\section*{The sign of the energy in the Klein--Gordon Coulomb problem}

The first derivation below is \textbf{wrong}: one of its lines is faulty, and so is the answer it reaches. At each \emph{Predict}, write down the next step before reading on.

\subsection*{Premises}

A spinless particle of mass $m$ and charge $-e$ moves in the field of a fixed point charge $Ze$, with no other interaction. We set $\hbar=c=1$ and $\gamma=Z\alpha>0$, where $\alpha$ is the fine-structure constant, so the potential energy is $V=-\gamma/r$. A stationary state $\psi\,e^{-iEt}$ obeys
\begin{equation}
(E-V)^2\psi=(-\nabla^2+m^2)\psi .
\end{equation}
The energy $E$ includes the rest energy, and the binding energy is $B=m-E$. With $\psi=u(r)Y_{lm_l}/r$ and $u$ real,
\begin{equation}\label{eq:radial}
u''-\left[\kappa^2-\frac{2E\gamma}{r}+\frac{l(l+1)-\gamma^2}{r^2}\right]u=0,
\qquad \kappa=\sqrt{m^2-E^2}.
\end{equation}
We require $\gamma<l+\tfrac12$. A solution is called bound if $-m<E<m$, if $u$ decays at infinity, and if $u\propto r^s$ at the origin, where $s$ is the larger root of $s(s-1)=l(l+1)-\gamma^2$:
\begin{equation}
s=\tfrac12+\sqrt{(l+\tfrac12)^2-\gamma^2}>\tfrac12 .
\end{equation}

Our model of pionic titanium has $Z=22$ and an assumed pion rest energy of 140 MeV; all numbers below belong to this model. Here $\gamma=0.1605<\tfrac12$, so every $l$ is admitted. We want the energy released in the transition $6h\to5g$,
\begin{equation}
\Delta E=E(6h)-E(5g).
\end{equation}

\subsection*{The wrong attempt}

\emph{Predict.} Which two factors should be split off from $u$?

The behaviour at the origin supplies $r^s$, and the decay at infinity supplies $e^{-\kappa r}$. Putting $u=r^se^{-\kappa r}w(x)$ with $x=2\kappa r$ into \eqref{eq:radial} gives Kummer's equation,
\begin{equation}
x\frac{d^2w}{dx^2}+(2s-x)\frac{dw}{dx}+\left(\frac{E\gamma}{\kappa}-s\right)w=0 .
\end{equation}
Its solution regular at the origin is $w={}_1F_1(s-E\gamma/\kappa;\,2s;\,x)$.

\emph{Predict.} What makes $u$ decay?

Unless its series terminates, $w$ grows as $e^x$ times a power of $x$, which overwhelms $e^{-x/2}$. Termination requires the first argument to be $-n_r$, with $n_r=0,1,2,\dots$, so that
\begin{equation}\label{eq:quant}
\frac{E\gamma}{\sqrt{m^2-E^2}}=\nu,
\qquad \nu=n_r+\tfrac12+\sqrt{(l+\tfrac12)^2-\gamma^2}.
\end{equation}
Squaring and solving for $E^2$ gives
\begin{equation}\label{eq:square}
E^2=\frac{m^2}{1+\gamma^2/\nu^2},
\qquad \kappa=\frac{m\gamma}{\sqrt{\nu^2+\gamma^2}} .
\end{equation}
The attempt now argues that a state bound by an attractive potential has negative energy, and takes
\begin{equation}\label{eq:wrong}
E_-=-m\left(1+\frac{\gamma^2}{\nu^2}\right)^{-1/2}
\qquad\text{(wrong).}
\end{equation}
Levels are labelled by $n=n_r+l+1$ and $l$. The state $6h$ has $l=5$, the state $5g$ has $l=4$, and both have $n_r=0$. Equation \eqref{eq:wrong} then yields
\begin{equation}
\Delta E_-=-22.07\ \text{keV}
\qquad\text{(wrong).}
\end{equation}
According to this answer $6h$ lies below $5g$, and the pion must absorb energy to pass from $6h$ to $5g$.

\subsection*{The symptom}

\emph{Predict.} What should happen to the binding energy when the attraction is switched off? What does \eqref{eq:wrong} give?

As $\gamma\to0$, equation \eqref{eq:square} gives $\kappa\to0$: the state spreads out without limit, and its binding energy should vanish. The attempt gives instead
\begin{equation}
B_-=m+m\left(1+\frac{\gamma^2}{\nu^2}\right)^{-1/2}\longrightarrow 2m .
\end{equation}
A vanishing potential would bind the particle by twice its rest energy. Moreover, $B_-$ grows with $\nu$ while $\kappa$ falls, so the state with the longer tail would be the more tightly bound.

Substitution settles the matter. For $n_r=0$ we have $\nu=s$ and $u=r^se^{-\kappa r}$, and the left side of \eqref{eq:radial} becomes
\begin{equation}
\frac{2(E\gamma-\kappa\nu)}{r}\,u .
\end{equation}
Since $E_-\gamma=-\kappa\nu$, this equals $-4\kappa\nu u/r$, which is not zero. The supposed $6h$ and $5g$ states fail to solve the equation they came from.

\subsection*{The faulty line}

\emph{Predict.} Is the first false statement \eqref{eq:quant}, \eqref{eq:square} or \eqref{eq:wrong}?

It is \eqref{eq:wrong}. Equation \eqref{eq:square} follows from \eqref{eq:quant}, but it also follows from $E\gamma/\kappa=-\nu$, and the negative root solves this second condition. Squaring discarded the sign, and the attempt restored it by a rule that applies to another quantity: what is negative for a bound state is $E-m$.

\emph{Predict.} Could a bound state with $E\le0$ arise by some other route?

In \eqref{eq:radial} the $1/r$ term carries the factor $E$, so for negative $E$ it acts as a repulsion. To turn this into a proof, multiply \eqref{eq:radial} by $u$ and integrate by parts. The boundary terms $uu'$ and $u^2/r$ vanish at infinity, and at the origin they vanish as $r^{2s-1}$. Completing the square gives
\begin{equation}\label{eq:positive}
\int_0^\infty\left[\left(u'-\frac{su}{r}\right)^2+\kappa^2u^2\right]dr
=2E\gamma\int_0^\infty\frac{u^2}{r}\,dr .
\end{equation}
Both integrals are positive, so $E\gamma>0$. Under our premises every bound state of the attractive potential has $E>0$.

Equation \eqref{eq:radial} is unchanged when $E$ and $\gamma$ change sign together. The root $E_-$, with the same $u$, therefore solves the problem with the opposite potential, $V=+\gamma/r$.

\subsection*{The mended derivation}

Return to \eqref{eq:quant} before squaring. Its left side has the positive derivative $\gamma m^2/\kappa^3$ with respect to $E$, and it rises from $-\infty$ at $E=-m$ through zero at $E=0$ to $+\infty$ at $E=m$. Each $\nu>0$ thus gives a single root, and that root is positive:
\begin{equation}\label{eq:right}
E_+=m\left(1+\frac{\gamma^2}{\nu^2}\right)^{-1/2},
\qquad \nu=n_r+\tfrac12+\sqrt{(l+\tfrac12)^2-\gamma^2}.
\end{equation}
Now $E_+\gamma=\kappa\nu$, so the remainder found by substitution vanishes. The binding energy $B_+=m-E_+$ falls as $\nu$ grows and tends to zero with $\gamma$.

Which root returns to the energy of a free particle at rest when the attraction is switched off? The figure follows both roots for $6h$ and $5g$ at fixed $m=140$ MeV over the range $\gamma<\tfrac92$ in which $5g$ is admitted, with the model's $\gamma=0.1605$ marked. The correct root $E_+$ tends to $m$ as $\gamma\to0$ and falls as the attraction grows, with $6h$ above $5g$, whereas its mirror image $E_-$ starts from $-m$, rises with the attraction and has the two levels in reverse order.

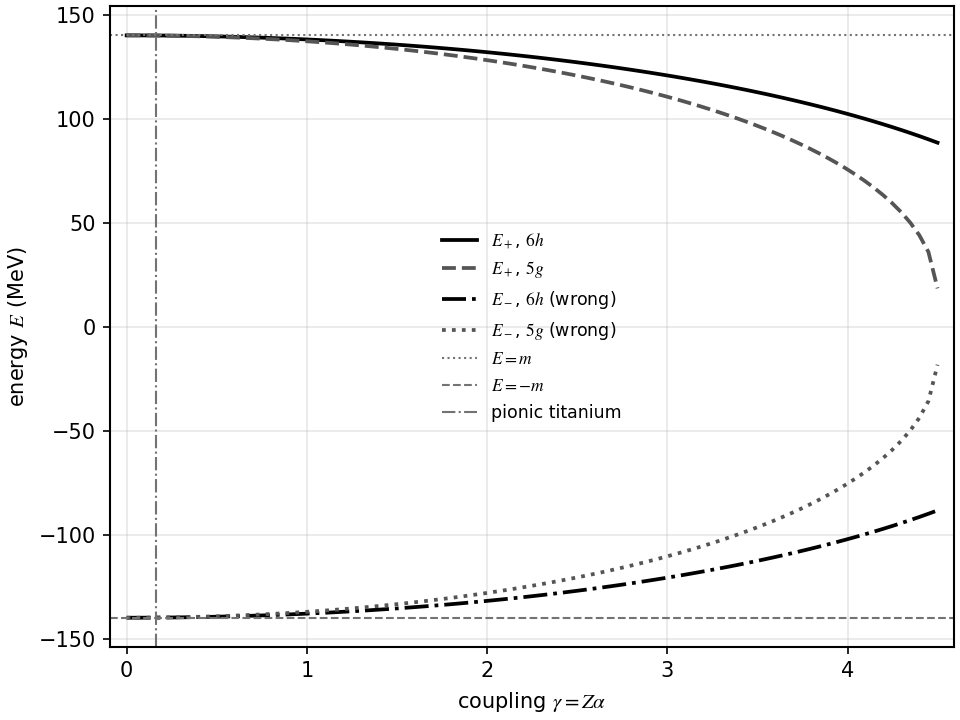

\emph{Predict.} Do levels with equal $n$ and different $l$ coincide, as they do in the Schr\"odinger theory of hydrogen?

Write $\nu=n-\delta_l$, where
\begin{equation}
\delta_l=\frac{\gamma^2}{l+\tfrac12+\sqrt{(l+\tfrac12)^2-\gamma^2}} .
\end{equation}
The defect $\delta_l$ decreases strictly with $l$, and $E_+$ increases strictly with $\nu$. At fixed $n$ the energy therefore rises strictly with $l$: the $l$ degeneracy is removed completely, while the $2l+1$ values of $m_l$ still share one energy. Expanding in $\gamma$ gives
\begin{equation}
E_+=m\left[1-\frac{\gamma^2}{2n^2}-\frac{\gamma^4}{2n^4}\left(\frac{n}{l+\tfrac12}-\frac34\right)+O(\gamma^6)\right],
\end{equation}
which contains the rest energy, the Bohr term and the fine structure. In the model, \eqref{eq:right} puts $5g$ above $5f$ ($n_r=1$, $l=3$) by 23.7 eV.

\subsection*{The size of the error}

\emph{Predict.} By how much is each level misplaced, and by how much the line?

Because $E_-=-E_+$, each level is too low by $2E_+$.

\begin{center}
\begin{tabular}{lcc}
\hline
 & $6h$ & $5g$ \\
\hline
$\nu$ & 5.99766 & 4.99714 \\
$E_+$ (MeV) & $139.9499$ & $139.9278$ \\
$E_-$ (MeV), wrong & $-139.9499$ & $-139.9278$ \\
$B_+$ (keV) & 50.13 & 72.19 \\
$B_-$ (MeV), wrong & 279.950 & 279.928 \\
$E_+-E_-$ (MeV) & 279.900 & 279.856 \\
\hline
\end{tabular}
\end{center}

The correct line energy of the model is
\begin{equation}
\Delta E_+=B_+(5g)-B_+(6h)=22.07\ \text{keV},
\end{equation}
and it is released in the transition. The attempt misses it by
\begin{equation}
\Delta E_--\Delta E_+=-2\,\Delta E_+=-44.13\ \text{keV}.
\end{equation}
Quoting $|\Delta E_-|$ would reproduce the right line energy while leaving both levels wrong, so the magnitude of this line cannot reveal the slip.

\emph{Predict.} What follows if both roots are kept as levels?

The true $6h$ state could then drop to the false $5g$ level and release
\begin{equation}
E_+(6h)-E_-(5g)=279.88\ \text{MeV}
\qquad\text{(wrong),}
\end{equation}
which is 12684 times the correct line energy. By \eqref{eq:positive} that final state does not exist, and the model has a single $6h\to5g$ line, at 22.07 keV.